# Limits and scaling of the regular-solution miscibility gap

## Premises and scales

I take a binary liquid at fixed pressure, with mole fraction $x$ of one component, ideal entropy of mixing and excess Gibbs energy $G^E=Wx(1-x)$. The molar interaction energy $W$ is positive and independent of $x$ and $T$. All competing phases are bulk liquids with the molar Gibbs energy of mixing

$$g=Wx(1-x)+RT\,[x\ln x+(1-x)\ln(1-x)].$$

These premises set the range of validity of what follows.

Both $W$ and $RT$ are molar energies, so $g/W$ depends on $x$ and one dimensionless group. I choose $t=2RT/W$, $m=2x-1$ and $f=2g/W$. With primes for derivatives in $m$,

$$f'=-m+t\,\operatorname{artanh}m,\qquad f''=-1+\frac{t}{1-m^2}.$$

Large $W$ and low $T$ are therefore the same limit, as are small $W$ and high $T$.

## The three loci

**Spinodal.** Setting $f''=0$ gives $m=\pm m_s$, with

$$m_s=\sqrt{1-t},\qquad\text{or}\qquad x(1-x)=\frac{RT}{2W}.$$

**Critical point.** The two branches meet at $m=0$, $t=1$, where $f'''=0$ and $f''''=2>0$. Hence $x_c=1/2$, $T_c=W/2R$ and $t=T/T_c$.

**Binodal.** Since $f$ is even, its two minima at $\pm m_b$ for $t<1$ share a horizontal tangent and are the coexisting phases. Setting $f'=0$ gives

$$t=\frac{m_b}{\operatorname{artanh}m_b},\qquad\text{or}\qquad \ln\frac{x}{1-x}=\frac{W}{RT}(2x-1),\quad x\ne\tfrac12 .$$

The positive root is unique because $\operatorname{artanh}m/m$ rises monotonically from 1 to infinity. It lies where $f''>0$, so $m_b>m_s$. I write $x_b=(1-m_b)/2$ and $x_s=(1-m_s)/2$ for the dilute branches.

## Just below the critical point

Put $\varepsilon=1-t\ll1$. Expanding the binodal equation gives $\varepsilon=m_b^2/3+4m_b^4/45+O(m_b^6)$. Inversion yields $m_b^2=3\varepsilon-12\varepsilon^2/5+O(\varepsilon^3)$, so the half-width in $x$ is

$$\frac{m_b}{2}=\frac12\sqrt{3\varepsilon}\left[1-\frac25\varepsilon+O(\varepsilon^2)\right].\tag{1}$$

The spinodal half-width is $\sqrt\varepsilon/2$. Both close with exponent $1/2$, and their ratio is

$$\frac{m_b}{m_s}=\sqrt3\left[1-\frac25\varepsilon+O(\varepsilon^2)\right].$$

## Low temperature or strong repulsion

For $t\ll1$ I define $q=e^{-2/t}=e^{-W/RT}$ and rewrite the binodal equation as

$$x_b=q\,(1-x_b)\,e^{4x_b/t}.$$

The inequality $m_b>m_s$ implies $x_b<e^{-2m_s/t}$, so $x_b/t\to0$ and I may expand the exponential. One iteration gives

$$x_b=q\left[1+\left(\frac4t-1\right)q+O\!\left(\frac{q^2}{t^2}\right)\right].\tag{2}$$

The spinodal follows a power law instead:

$$x_s=\frac t4\left[1+\frac t4+O(t^2)\right].$$

Thus $x_b/x_s\simeq(4/t)e^{-2/t}\to0$. The metastable interval $x_b<x<x_s$ has a width approaching $t/4$, while the ratio $m_b/m_s$ tends to 1.

## Crossover between the two regimes

I define the crossover $t_\times$ as the point where the leading terms of (1) and (2) predict the same gap:

$$\sqrt{3(1-t_\times)}=1-2e^{-2/t_\times}.$$

The numerical root is $t_\times=0.754$, independent of $W$. There the full binodal equation gives $m_b=0.771$, which both leading terms overestimate by 11%. Keeping the first correction reduces the error in $m_b$ to 0.49% for (1) and 5.9% for (2).

## Dilution and weak repulsion

With the pure liquid as standard state, the activity $a=\gamma x$ follows from $RT\ln a=g+(1-x)\,\partial g/\partial x$. The activity coefficient $\gamma$ and the thermodynamic factor $\Phi$ are

$$\ln\gamma=\frac2t(1-x)^2,\qquad \Phi=\frac{\partial\ln a}{\partial\ln x}=1-\frac{4x(1-x)}{t}.$$

As $x\to0$ I recover Henry's law, with $\gamma_\infty=1/q$ and

$$\ln\frac{\gamma}{\gamma_\infty}=-\frac{4x}{t}\left(1-\frac x2\right).$$

For small $t$ this correction reaches order one at $x\sim t/4$, the spinodal scale. The saturated solution, with $x_b/t\to0$, stays in the Henry regime. As $x\to1$, Raoult's law holds with the correction $\gamma-1\simeq2(1-x)^2/t$.

Above $T_c$, at $x=1/2$,

$$\frac1\Phi=1+\frac1{t-1}.$$

For $t\gg1$ this is the ideal value 1 plus a leading correction $1/t$; for $t\to1$ it diverges. The two terms are equal at $t=2$, so I place the crossover to nearly ideal mixing at $T=W/R$.

## Numbers for a model Al–In melt

I represent a liquid alloy of the Al–In kind by an assumed $W=20$ kJ/mol, with $x$ the indium fraction. The numbers belong to this model. Its premises admit no solid, so it fixes no monotectic temperature, and every row below describes two liquids.

The critical temperature is 1203 K. The crossover between (1) and (2) lies at 907 K, and that to nearly ideal mixing at 2405 K. The columns for (1) and (2) include the first corrections.

| $T$ (K) | $t$ | $x_b$, numerical root | $x_b$ from (1) | $x_b$ from (2) | $x_s$ | $m_b/m_s$ |
|---|---|---|---|---|---|---|
| 600 | 0.499 | 0.0210 | 0.00983 | 0.0205 | 0.146 | 1.35 |
| 900 | 0.748 | 0.111 | 0.109 | 0.0898 | 0.249 | 1.55 |
| 1100 | 0.915 | 0.256 | 0.256 | 0.155 | 0.354 | 1.67 |
| 1190 | 0.989 | 0.411 | 0.411 | 0.186 | 0.449 | 1.72 |

Equation (2) is the closer approximation in the first row, and (1) in the other three.

The plot below follows the dilute branches of the binodal and spinodal against $T$ for $W=20$ kJ/mol, together with (1) and (2) including their first corrections. Equation (2) merges with the numerical root on cooling and (1) on approaching $T_c$, where the metastable interval between $x_b$ and $x_s$ closes. At the crossover of 907 K, which I defined from the leading terms alone, the corrected (1) is already the closer of the two.

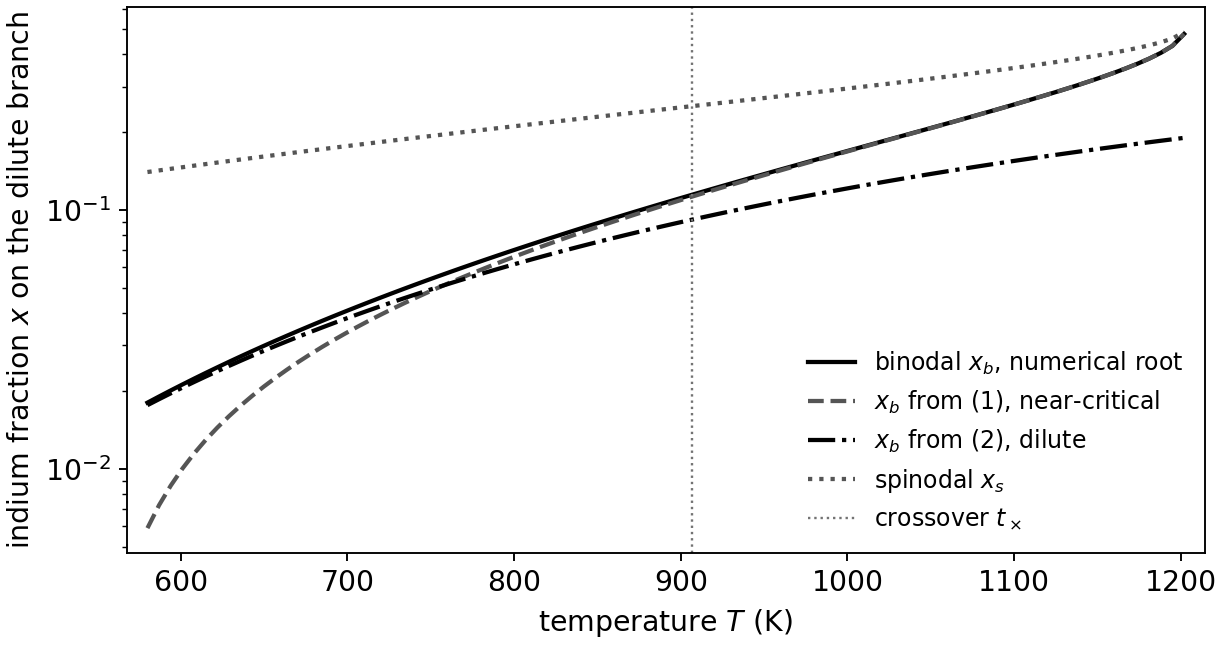

To see how the assumed $W$ propagates, I differentiate the binodal equation at fixed $T$:

$$S=\frac{\partial\ln x_b}{\partial\ln W}=-\frac{2m_b(1-x_b)}{t\,\Phi(x_b)}.$$

For small $t$, $\Phi(x_b)\to1$ and $S\simeq-W/RT$. Near $T_c$, $\Phi(x_b)\simeq2\varepsilon$ and $S\simeq-\sqrt3/(2\sqrt\varepsilon)$. The relative sensitivity of the solubility to $W$ therefore diverges at both ends of the gap. Between them, at 900 K, the model gives $S=-3.92$.